Dear colleague,

The formulas for the optical spring and the optical damping that you want to apply to your 1 MHz Si₃N₄ membrane assume that the light responds to motion at the bare mechanical frequency, although the light itself shifts that frequency. They also assume that the shift and the damping are small enough for the oscillator's equation, which is quadratic in the frequency, to be linearized in them. Together these make up the weak-coupling assumption. I derive the first correction to it below. In a cavity much broader than the mechanical frequency, it changes the spring by a far larger fraction than the damping.

The model

Take one mechanical mode of angular frequency Ω and one optical mode, with energy decay rates Γ and κ. The displacement q is measured in units of the zero-point amplitude and lowers the cavity frequency by g₀q. The field amplitude a is written in the frame of the laser, with |a|² the photon number. The mean amplitudes, without noise, obey

da/dt = (iΔ₀ − κ/2 + ig₀q)a + E,
d²q/dt² + Γ dq/dt + Ω²q = 2Ωg₀|a|²,

where E is the drive and Δ₀ is the laser frequency minus the cavity frequency at q = 0. Choose the phase of E so that the steady field √n_cav is real, and put a = √n_cav + α and q = q_s + x, with q_s the static displacement. With Δ = Δ₀ + g₀q_s and g = g₀√n_cav, small deviations satisfy

dα/dt = (iΔ − κ/2)α + igx,
d²x/dt² + Γ dx/dt + Ω²x = 2Ωg(α + α*).   (1)

Treat α and α* as independent variables and let all three vary as exp(−iωt). Eliminating the field gives

Ω² − ω² − iΓω + 2ΩΣ(ω) = 0,   (2)

Σ(ω) = g²[1/(Δ + ω + iκ/2) + 1/(Δ − ω − iκ/2)] = 2g²Δ/(D − ω² − iκω),

with D = Δ² + κ²/4. Cleared of its denominator, (2) is a quartic in ω, and it contains no assumption about the size of g. I write its mechanical root as ω = Ω_eff − iΓ_eff/2, so that Ω_eff and Γ_eff are the frequency and the energy decay rate of your ring-down.

Where the assumption enters

Put ω = Ω + ε. The poles of Σ lie at ±Δ − iκ/2, at least κ/2 away from Ω. Suppose that |Σ(Ω)| and Γ are small compared with both Ω and κ, and count each as first order. With Σ and its derivative Σ′ taken at Ω, equation (2) becomes

2Ωε + ε² + iΓ(Ω + ε) = 2(Σ + Σ′ε + …)Ω.

The weak-coupling step discards ε², iΓε and Σ′ε. It leaves ε₁ = Σ − iΓ/2, that is, Ω_eff = Ω + δΩ and Γ_eff = Γ + Γ_opt, with δΩ = Re Σ and Γ_opt = i(Σ − Σ*):

δΩ = g²[(Δ + Ω)/(κ²/4 + (Δ + Ω)²) + (Δ − Ω)/(κ²/4 + (Δ − Ω)²)],
Γ_opt = g²κ[1/(κ²/4 + (Δ + Ω)²) − 1/(κ²/4 + (Δ − Ω)²)].   (3)

Over a common denominator, Γ_opt = −4g²ΔκΩ/M(Ω), where M(ω) = (D − ω²)² + κ²ω². A red-detuned laser, Δ < 0, therefore adds damping.

The first correction

Insert ε₁ in the three discarded terms. Since ε₁(ε₁ + iΓ) = Σ² + Γ²/4, the second-order part of the root is

ε₂ = Σ′(Σ − iΓ/2) − (1/2)(Σ² + Γ²/4)/Ω,   (4)

with Σ′ = 2Σ(Ω + iκ/2)/(D − Ω² − iκΩ). The first term lets the cavity respond at the displaced complex frequency. The second arises because (2) fixes the square of the frequency. The corrections to the spring and the damping are δΩ₂ = Re ε₂ and Γ₂ = i(ε₂ − ε₂*).

To see what (4) does for unresolved sidebands, Ω ≪ κ, set Γ = 0 for the moment. Then ε₂ is (1/2)(d/dω − 1/ω)Σ², taken at ω = Ω. Define the static spring S = 2g²Δ/D and the delay τ = κ/D, so that Σ = S/(1 − iτω − ω²/D). In powers of ω,

Σ² = S²[1 + 2iτω + (2/D − 3τ²)ω² + 2iτ(3/D − 2τ²)ω³ + …].

The operation d/dω − 1/ω removes the term linear in ω, which is the leading imaginary part. What remains is

ε₂ = (S²/Ω)[−1/2 + (1/D − 3τ²/2)Ω² + 2iτ(3/D − 2τ²)Ω³ + …].   (5)

To leading order in Ω/κ we have δΩ = S and Γ_opt = −2ΩSτ, and to the same order the fractional corrections are

δΩ₂/δΩ = −(1/2)S/Ω,   Γ₂/Γ_opt = 2SΩ(3D − 2κ²)/D².   (6)

You can see the cancellation directly by putting Σ ≈ S(1 + iτω) into (2). The result is an ordinary oscillator with squared natural frequency Ω² + 2ΩS and damping Γ − 2ΩSτ. Its damping is linear in g², whereas its natural frequency is a square root, whose expansion gives the first term of (5).

At Δ = −κ/2, where S = −2g²/κ, the two fractions in (6) are g²/(κΩ) and 8g²Ω/κ³. The second is smaller by the factor 8(Ω/κ)². For the spring formula, g ≪ κ is thus not sufficient: you need g² ≪ κΩ.

The size for your membrane

I take Ω/2π = 1 MHz and assume κ/2π = 20 MHz, Γ/2π = 1 Hz and g₀/2π = 100 Hz. The numbers that follow belong to this model. As the photon number changes, the detuning is held at Δ = −κ/2. The tables list the first-order value (3), the correction (4) with Γ restored, and the remainder, which is the numerical root of (2) minus the first-order prediction. All entries are divided by 2π.

Spring:
n_cav | δΩ (kHz) | δΩ₂ (Hz) | remainder (Hz)
10⁶ | −0.995 | −0.510 | −0.511
10⁷ | −9.95 | −51.0 | −51.5
10⁸ | −99.5 | −5100 | −5680

Damping:
n_cav | Γ_opt (kHz) | Γ₂ (Hz) | remainder (Hz)
10⁶ | 0.200 | 0.00205 | 0.00205
10⁷ | 2.00 | 0.204 | 0.204
10⁸ | 20.0 | 20.4 | 20.4

In the last rows g/κ is 0.050. The correction (4) is 5.13% of the spring and 0.102% of the damping; the short forms (6) give 5% and 0.100%.

Two consequences follow at this photon number. First, if you infer g² from the measured frequency shift through (3), you overestimate it by 5.7%, while the same inference from the damping errs by 0.10%. Using √(Ω² + 2ΩδΩ) in place of Ω + δΩ reduces the error in Ω_eff/2π from 5.68 kHz to 0.168 kHz.

Second, do not try to improve Γ_opt by inserting Ω + δΩ for Ω in (3) at fixed g. To leading order that keeps the first term of (4) and omits the second, which cancels it. It would lower Γ_opt by 9.9%, whereas the root of (2) lies slightly above the first-order value.

Compared with the damping, the spring needs a fractional correction about 50 times larger throughout the range plotted below, where Δ = −κ/2 and κ/Ω = 20 are held fixed. The lines are δΩ₂/δΩ and Γ₂/Γ_opt from (4), both nearly proportional to n_cav, and the points are the remainders in the tables divided by the first-order values. The points follow the lines closely, except that at n_cav = 10⁸ the remainder of the spring exceeds (4) by 11%.

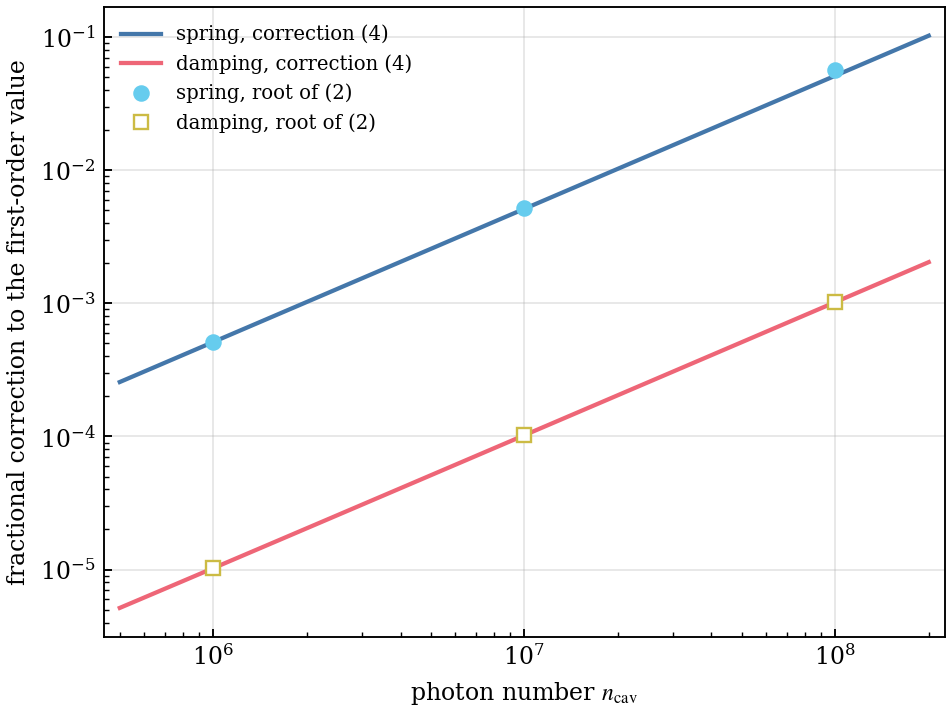

The threshold of self-oscillation

For Δ > 0 the threshold can be found without the expansion, because there the root is real and nonzero. The imaginary part of (2) then gives Γ = 4g²ΔκΩ/M(ω). Using this in the real part gives ω² − Ω² = Γ(D − ω²)/κ. In terms of the cooperativity C = 4g²/(κΓ), the threshold is

ω_th² = (κΩ² + ΓD)/(κ + Γ),   C_th = M(ω_th)/(ΩΔκ²).   (7)

The weak-coupling condition Γ + Γ_opt = 0 gives the same expression with M(Ω) in place of M(ω_th). At Δ = Ω it reads C = 1 + (κ/4)²/Ω², which tends to 1 for Ω ≫ κ. Dropping the assumption changes the threshold by the fraction

M(ω_th)/M(Ω) − 1 = (ω_th² − Ω²)(ω_th² + Ω² + κ² − 2D)/M(Ω).

For our model at Δ = +κ/2, equation (7) gives C_th = 10.0, or n_cav = 5000, and the fractional change is 5.0 × 10⁻¹⁰. Your membrane, with these parameters, starts to oscillate while the optical spring is still 5.0 × 10⁻⁶ of Ω.

Yours, with the advice to calibrate g on the damping.